\section*{Margin comments on the irreducible representations of $C_{\infty v}$ and $D_{\infty h}$}

\textbf{Conventions.} The $z$ axis is the molecular axis. $C(\varphi)$ is the active rotation by $\varphi$ about $z$, $\sigma(0)$ is the reflection in the $xz$ plane, and
\begin{equation}
\sigma(\beta)=C(\beta)\,\sigma(0),\qquad \sigma(0)C(\varphi)=C(-\varphi)\sigma(0). \label{conv}
\end{equation}
The plane of $\sigma(\beta)$ has azimuth $\beta/2$, so $0\le\beta<2\pi$ counts each vertical plane once. Representations are complex, finite-dimensional and continuous in the angles. $E_m$ with $m=1,2,3,\dots$ stands for $\Pi,\Delta,\Phi,\dots$

\subsection*{Comment 1, at ``replace $h^{-1}\sum_R$ by an integral''}

\textbf{Problem.} $C_{\infty v}$ consists of two circles, the rotations and the reflections. Find the average over the group, with continuous weights on both circles, that gives 1 for $f=1$ and does not change when $f(R)$ is replaced by $f(SR)$.

\textbf{Solution.} From \eqref{conv} the products are
\begin{align}
C(a)C(\varphi)&=C(a+\varphi), & C(a)\sigma(\beta)&=\sigma(a+\beta),\nonumber\\
\sigma(a)C(\varphi)&=\sigma(a-\varphi), & \sigma(a)\sigma(\beta)&=C(a-\beta). \label{prod}
\end{align}
Left multiplication by $C(a)$ shifts each circle by $a$. A weight that survives every shift is constant on its circle. Left multiplication by $\sigma(0)$ exchanges the circles, so the two constants are equal. The total length is $4\pi$, hence
\begin{equation}
\langle f\rangle=\frac1{4\pi}\left[\int_0^{2\pi}\! f(C(\varphi))\,d\varphi+\int_0^{2\pi}\! f(\sigma(\beta))\,d\beta\right]. \label{mean}
\end{equation}
Conversely, every map in \eqref{prod} is a shift or a reversal of a circle, with or without the exchange, and \eqref{mean} is unchanged by all of them. Multiplication from the right also shifts or exchanges the circles, for instance $\sigma(\beta)C(a)=\sigma(\beta-a)$ and $\sigma(\beta)\sigma(a)=C(\beta-a)$, so \eqref{mean} is invariant on both sides.

The reflections thus carry half of the total weight, just as they make up half of the elements of $C_{Nv}$.

\subsection*{Comment 2, at ``the irreducible representations are $\Sigma^+$, $\Sigma^-$ and $E_m$''}

\textbf{Problem.} Show that this list is complete, and find the characters.

\textbf{Solution.} Let $D$ be irreducible on a space $V$. Take any inner product $(u,w)$ on $V$ and average $(D(R)u,D(R)w)$ over $R$ with \eqref{mean}. The result is an inner product that all $D(R)$ preserve, so $D$ may be taken as unitary.

The matrices $D(C(\varphi))$ are unitary and commute, so they have a common eigenvector $v$. Its eigenvalue is continuous, has modulus 1 and turns sums of angles into products, so it is $e^{im\varphi}$. Since $C(2\pi)=E$, $m$ is an integer. By \eqref{conv}, the vector $v'=D(\sigma(0))v$ has the eigenvalue $e^{-im\varphi}$.

\emph{Case $m=0$.} All rotations leave $v$ and $v'$ unchanged. Because $\sigma(0)^2=E$, the vectors $v\pm v'$ are multiplied by $\pm1$ under $\sigma(0)$, and at least one of them is nonzero. It spans an invariant line, which must be all of $V$. This gives $\Sigma^+$ and $\Sigma^-$, with the character 1 on rotations and $\pm1$ on reflections.

\emph{Case $m\neq0$.} The eigenvalues of $v$ and $v'$ differ as functions of $\varphi$, so the two vectors are independent. Their span is invariant and therefore equals $V$. In this basis
\begin{equation}
D(C(\varphi))=\begin{pmatrix}e^{im\varphi}&0\\0&e^{-im\varphi}\end{pmatrix},\quad
D(\sigma(\beta))=\begin{pmatrix}0&e^{im\beta}\\e^{-im\beta}&0\end{pmatrix}. \label{Em}
\end{equation}
An invariant line would have to be spanned by $v$ or by $v'$, but $\sigma(0)$ exchanges them. So \eqref{Em} is irreducible. Exchanging the basis vectors turns $m$ into $-m$, and $m\ge1$ labels each case once. The traces are
\begin{equation}
\chi_m(C(\varphi))=2\cos m\varphi,\qquad \chi_m(\sigma(\beta))=0. \label{chi}
\end{equation}

The zero holds for every vertical plane, because $C(a)\sigma(\beta)C(-a)=\sigma(\beta+2a)$ puts all vertical reflections in one class.

\subsection*{Comment 3, at ``the characters are orthonormal as in a finite group''}

\textbf{Problem.} Prove orthonormality from the invariance of \eqref{mean}, and write the reduction formula for a character equal to $f(\varphi)$ on rotations and to the constant $s$ on reflections.

\textbf{Solution.} Let $D$ and $D'$ be irreducible and let $X$ be any matrix of matching shape. Form $\bar X=\langle D(R)XD'(R^{-1})\rangle$. Replacing $R$ by $SR$ leaves the average unchanged, so
\begin{equation}
D(S)\,\bar X=\bar X\,D'(S)\quad\text{for all } S.
\end{equation}
Schur's lemma gives $\bar X=0$ for inequivalent $D$ and $D'$. For $D'=D$ of dimension $d$ it gives $\bar X=(\operatorname{tr}X/d)\,1$, where the trace fixes the factor. Let $X$ have a single nonzero entry 1 at position $(j,k)$ and read off the element $(j,k)$ of $\bar X$:
\begin{equation}
\langle D_{jj}(R)\,D'_{kk}(R^{-1})\rangle=\delta_{DD'}\,\delta_{jk}/d .
\end{equation}
Summing over $j$ and $k$, with $\chi'(R^{-1})=\chi'(R)^*$, gives
\begin{equation}
\langle\chi\,\chi'^{*}\rangle=\delta_{DD'}. \label{orth}
\end{equation}
Unitary representations are sums of irreducible ones, so the multiplicities follow by projecting on the characters of Comment 2:
\begin{equation}
n_{\Sigma^\pm}=\frac12\left[\frac1{2\pi}\int_0^{2\pi}\!f\,d\varphi\pm s\right],\qquad
n_m=\frac1{2\pi}\int_0^{2\pi}\!f\cos m\varphi\,d\varphi. \label{red}
\end{equation}

For $E_m$ the norm is $(4\pi)^{-1}\int_0^{2\pi}4\cos^2 m\varphi\,d\varphi=1$. Setting $m=0$ in \eqref{chi} gives the norm 2 instead. By \eqref{red} this ``$E_0$'' is the reducible sum $\Sigma^++\Sigma^-$.

\subsection*{Comment 4, at ``$E_m\otimes E_n=E_{m+n}+E_{|m-n|}$''}

\textbf{Problem.} Derive the product rule and say what it means for $m=n$.

\textbf{Solution.} Characters multiply. On reflections the product is 0, and on rotations
\begin{equation}
2\cos m\varphi\;2\cos n\varphi=2\cos(m+n)\varphi+2\cos(m-n)\varphi .
\end{equation}
For $m\ne n$, \eqref{red} gives one $E_{m+n}$ and one $E_{|m-n|}$. For $m=n$ the last term is the constant 2, and with $s=0$ both signs in \eqref{red} give $n_{\Sigma^\pm}=1$:
\begin{equation}
E_m\otimes E_m=\Sigma^++\Sigma^-+E_{2m}. \label{sq}
\end{equation}

The rotations alone cannot tell $\Sigma^++\Sigma^-$ from $2\Sigma^+$, since both have the character 2 there. The reflections decide: $2\Sigma^+$ would have the character 2 on them, and the product has 0. In the same way $\Sigma^-\otimes\Sigma^-=\Sigma^+$ and $\Sigma^-\otimes E_m=E_m$.

\subsection*{Comment 5, at ``use a finite subgroup instead''}

\textbf{Problem.} Replace \eqref{mean} by the average over $C_{Nv}$, that is, over $C(2\pi k/N)$ and $\sigma(2\pi k/N)$ with $k=0,\dots,N-1$. Which $N$ suffices to reduce a product? Test the multiplicity of $\Delta$ in $\Pi\otimes\Pi$.

\textbf{Solution.} For integer $q$ the geometric series gives
\begin{equation}
\frac1N\sum_{k=0}^{N-1}e^{2\pi i kq/N}=\begin{cases}1,& N \text{ divides } q,\\0,&\text{otherwise.}\end{cases}
\end{equation}
The integral gives 1 for $q=0$ and 0 for all other $q$. The two agree for every $|q|<N$, so it suffices that $N$ exceeds the highest frequency in the integrand. On reflections the characters are constant and both averages agree.

For the test, the integrand on rotations is
\begin{equation}
(2\cos\varphi)^2\,2\cos2\varphi=2+4\cos2\varphi+2\cos4\varphi ,
\end{equation}
with highest frequency 4, so $N=5$ suffices. The averages over $C_{Nv}$ are
\begin{center}
\begin{tabular}{c|cccc}
$N$ & 2 & 3 & 4 & 5\\ \hline
average & 4 & 1 & 2 & 1
\end{tabular}
\end{center}
The integral gives 1. At $N=4$ the term $2\cos4\varphi$ equals 2 at every sampled angle and is counted as a constant. At $N=2$ the term $4\cos2\varphi$ is counted as well. $N=3$ gives the right value because 3 divides neither 2 nor 4.

Why does $N=4$ miscount the term $2\cos4\varphi$ when $N=5$ does not? The plot shows this term with the rotation angles sampled by each group, where the identity is drawn at $\varphi=0$ for $N=4$ and at the equivalent angle $2\pi$ for $N=5$. All four points for $N=4$ lie on maxima, while the five for $N=5$ fall on both sides of zero and average to 0.

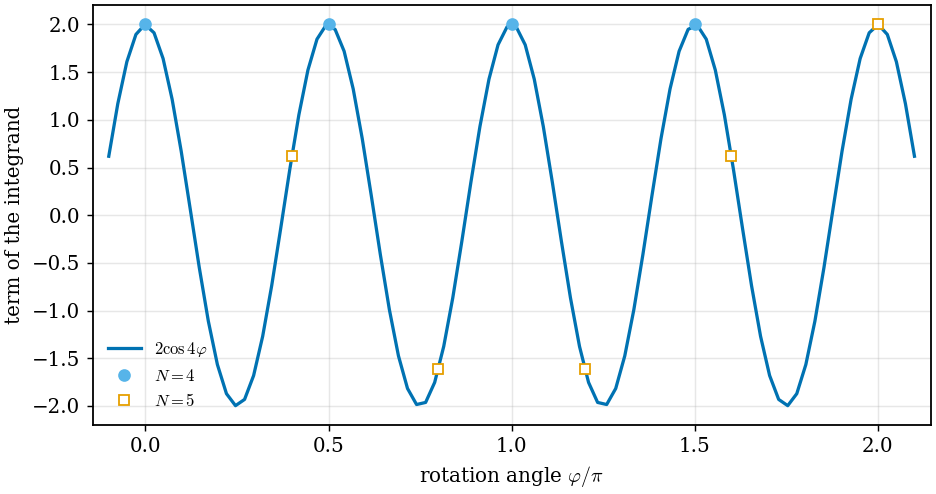

\subsection*{Comment 6, at ``$\chi(S(\varphi))=\pm2(-1)^m\cos m\varphi$''}

\textbf{Problem.} Extend the characters to $D_{\infty h}$ and explain the factor $(-1)^m$. Take $S(\varphi)=\sigma_hC(\varphi)$, with $\sigma_h$ the reflection in the $xy$ plane.

\textbf{Solution.} The inversion $i$ commutes with every element, and $i^2=E$. By Schur's lemma it acts in an irreducible representation as $+1$ ($g$) or $-1$ ($u$). Each representation of Comment 2 therefore occurs twice. The inversion reverses $x,y,z$ and $\sigma_h$ reverses $z$ alone, so $\sigma_h=i\,C(\pi)$ and
\begin{equation}
S(\varphi)=i\,C(\varphi+\pi). \label{S}
\end{equation}
The shift by $\pi$ produces the factor: $2\cos m(\varphi+\pi)=2(-1)^m\cos m\varphi$. The remaining elements are $C_2'=i\,\sigma(\beta)$, rotations by $\pi$ about horizontal axes. The table reads
\begin{equation}
\begin{array}{l|cccccc}
 & E & C(\varphi) & \sigma_v & i & S(\varphi) & C_2'\\ \hline
\Sigma_g^+ & 1&1&1&1&1&1\\
\Sigma_g^- & 1&1&-1&1&1&-1\\
\Sigma_u^+ & 1&1&1&-1&-1&-1\\
\Sigma_u^- & 1&1&-1&-1&-1&1\\
E_{m,g} & 2&2\cos m\varphi&0&2&2(-1)^m\cos m\varphi&0\\
E_{m,u} & 2&2\cos m\varphi&0&-2&-2(-1)^m\cos m\varphi&0
\end{array}
\end{equation}
The average now runs over four circles with the prefactor $1/(8\pi)$, since multiplication by $i$ exchanges the old pair of circles with the new one. In products, $g\otimes g=u\otimes u=g$ and $g\otimes u=u$.

Two elements check the sign: $S(0)=\sigma_h$ and $S(\pi)=i$. For $\Pi_g$ the table gives $\chi(\sigma_h)=-2$ and $\chi(i)=-2\cos\pi=2$, as required. Without the factor $(-1)^m$, the entry for $\Pi_g$ would be $2\cos\varphi$, which is the entry of $\Pi_u$.

\subsection*{Comment 7, at ``the $\Sigma^-$ is the antisymmetric part''}

\textbf{Problem.} Split $E_m\otimes E_m$ into the parts that are even and odd under exchange of the two factors, for $g$ and for $u$.

\textbf{Solution.} Let $W$ exchange the factors, $W(a\otimes b)=b\otimes a$. The projectors on the two parts are $\frac12(1\pm W)$. In a basis,
\begin{equation}
\operatorname{tr}[W\,D(R)\otimes D(R)]=\sum_{jk}D_{jk}(R)D_{kj}(R)=\chi(R^2),
\end{equation}
so that
\begin{equation}
\chi^{\pm}(R)=\tfrac12\left[\chi(R)^2\pm\chi(R^2)\right]. \label{sym}
\end{equation}
The squares of the elements are $C(\varphi)^2=S(\varphi)^2=C(2\varphi)$ and $\sigma_v^2=C_2'^2=E$. On $C(\varphi)$, and equally on $S(\varphi)$ where the sign of the character is squared away,
\begin{equation}
\chi^\pm=\tfrac12\left[4\cos^2m\varphi\pm2\cos2m\varphi\right]=
\begin{cases}1+2\cos2m\varphi\\1\end{cases}
\end{equation}
On $\sigma_v$ and $C_2'$ the character of $E_m$ is 0, but that of the square is $\chi(E)=2$, so $\chi^\pm=\pm1$. Comparison with the table gives, for $g$ and $u$ alike,
\begin{equation}
[E_m^2]^+=\Sigma_g^++E_{2m,g},\qquad [E_m^2]^-=\Sigma_g^- . \label{split}
\end{equation}

The minus sign of $\Sigma^-$ comes entirely from the term $\chi(\sigma_v^2)$ in \eqref{sym}.

\subsection*{Comment 8, at ``$\pi_g^2$ gives ${}^3\Sigma_g^-$, ${}^1\Delta_g$ and ${}^1\Sigma_g^+$''}

\textbf{Problem.} Take O$_2$ with fixed nuclei in the configuration $\pi_g^2$ outside closed shells, without spin--orbit coupling. Derive the terms and their orbital functions.

\textbf{Solution.} \emph{Closed shells.} A filled shell is one determinant of all its spin orbitals. A spatial operation multiplies it by $\det(D\otimes1_2)=(\det D)^2$. Here $\det D=\pm1$: this is the character itself in one dimension, and in two dimensions \eqref{Em} gives $1$ for rotations and $-1$ for reflections, while the inversion contributes $(\pm1)^2=1$. The factor is therefore 1. A spin rotation $u$ with $\det u=1$ multiplies the determinant by a power of $\det u$, which is also 1. Closed shells are ${}^1\Sigma_g^+$ and leave the terms of the open shell unchanged.

\emph{Terms.} The state of the two $\pi_g$ electrons changes sign when both space and spin labels are exchanged. The singlet spin function is odd and needs an even orbital part. The triplet spin functions are even and need an odd one. With $m=1$ in \eqref{split},
\begin{equation}
\pi_g^2:\quad {}^1\Sigma_g^+,\quad {}^1\Delta_g,\quad {}^3\Sigma_g^- . \label{terms}
\end{equation}
The count is $1+2+3=6$, equal to the number $\binom42$ of ways to place two electrons in four spin orbitals.

\emph{Functions.} Let $|\pm\rangle$ be the basis of \eqref{Em} for $m=1$, so that $C(\varphi)|\pm\rangle=e^{\pm i\varphi}|\pm\rangle$ and $\sigma(\beta)|\pm\rangle=e^{\mp i\beta}|\mp\rangle$. Within $\pi_g^2$ all products are even under $i$, so averaging over $C_{\infty v}$ suffices. The projector on $\Sigma^\pm$ is
\begin{equation}
P_{\Sigma^\pm}=\langle\chi_{\Sigma^\pm}(R)\,D(R)\otimes D(R)\rangle .
\end{equation}
On $|{+}{+}\rangle$ and $|{-}{-}\rangle$ the phases $e^{\pm2i\varphi}$ and $e^{\mp2i\beta}$ integrate to 0, so these two functions span $\Delta_g$. On the other two the phases cancel. Rotations leave $|{+}{-}\rangle$ unchanged and reflections turn it into $|{-}{+}\rangle$, so
\begin{equation}
P_{\Sigma^\pm}|{+}{-}\rangle=\tfrac12\left(|{+}{-}\rangle\pm|{-}{+}\rangle\right).
\end{equation}
With real orbitals $|x\rangle,|y\rangle$ that transform under $C_{\infty v}$ like $x$ and $y$, $|\pm\rangle=(|x\rangle\mp i|y\rangle)/\sqrt2$. The normalised functions are, up to a phase,
\begin{equation}
\Sigma_g^+:\ \frac{|xx\rangle+|yy\rangle}{\sqrt2},\qquad
\Sigma_g^-:\ \frac{|xy\rangle-|yx\rangle}{\sqrt2}.
\end{equation}
The reflection $\sigma(0)$ changes $y$ to $-y$. It keeps the first function and reverses the second, as the labels demand.

\subsection*{Comment 9, at ``${}^3\Sigma_g^-$ splits into two levels''}

\textbf{Problem.} Include spin--orbit coupling for the same six states of O$_2$. Find the symmetry labels of space and spin together, and decide whether an electric dipole transition can join any two of the states.

\textbf{Solution.} The triplet spin functions transform under proper rotations like a vector and do not change under $i$. Their character is $1+2\cos\varphi$ on $C(\varphi)$. A vertical reflection is $i$ times a rotation by $\pi$, so its character is $1+2\cos\pi=-1$. By \eqref{red} the spin triplet is $\Sigma_g^-+\Pi_g$. With the orbital part,
\begin{equation}
{}^3\Sigma_g^-:\quad \Sigma_g^-\otimes(\Sigma_g^-+\Pi_g)=\Sigma_g^++\Pi_g .
\end{equation}
The threefold degeneracy is no longer required by symmetry: the triplet can split into a single level and a pair. The singlets keep their labels $\Sigma_g^+$ and $\Delta_g$. Symmetry thus lets spin--orbit coupling mix the $\Sigma_g^+$ component of ${}^3\Sigma_g^-$ with ${}^1\Sigma_g^+$, and it leaves $\Pi_g$ and $\Delta_g$ unmixed within the configuration.

The electric dipole operator $\boldsymbol\mu$ changes sign under $i$, while all six states are even. Applying $i$ to the whole matrix element gives
\begin{equation}
\langle a|\boldsymbol\mu|b\rangle=-\langle a|\boldsymbol\mu|b\rangle=0 .
\end{equation}
Mixing among the six states does not change their parity, so at fixed nuclei no electric dipole transition joins two states of $\pi_g^2$, with or without spin--orbit coupling.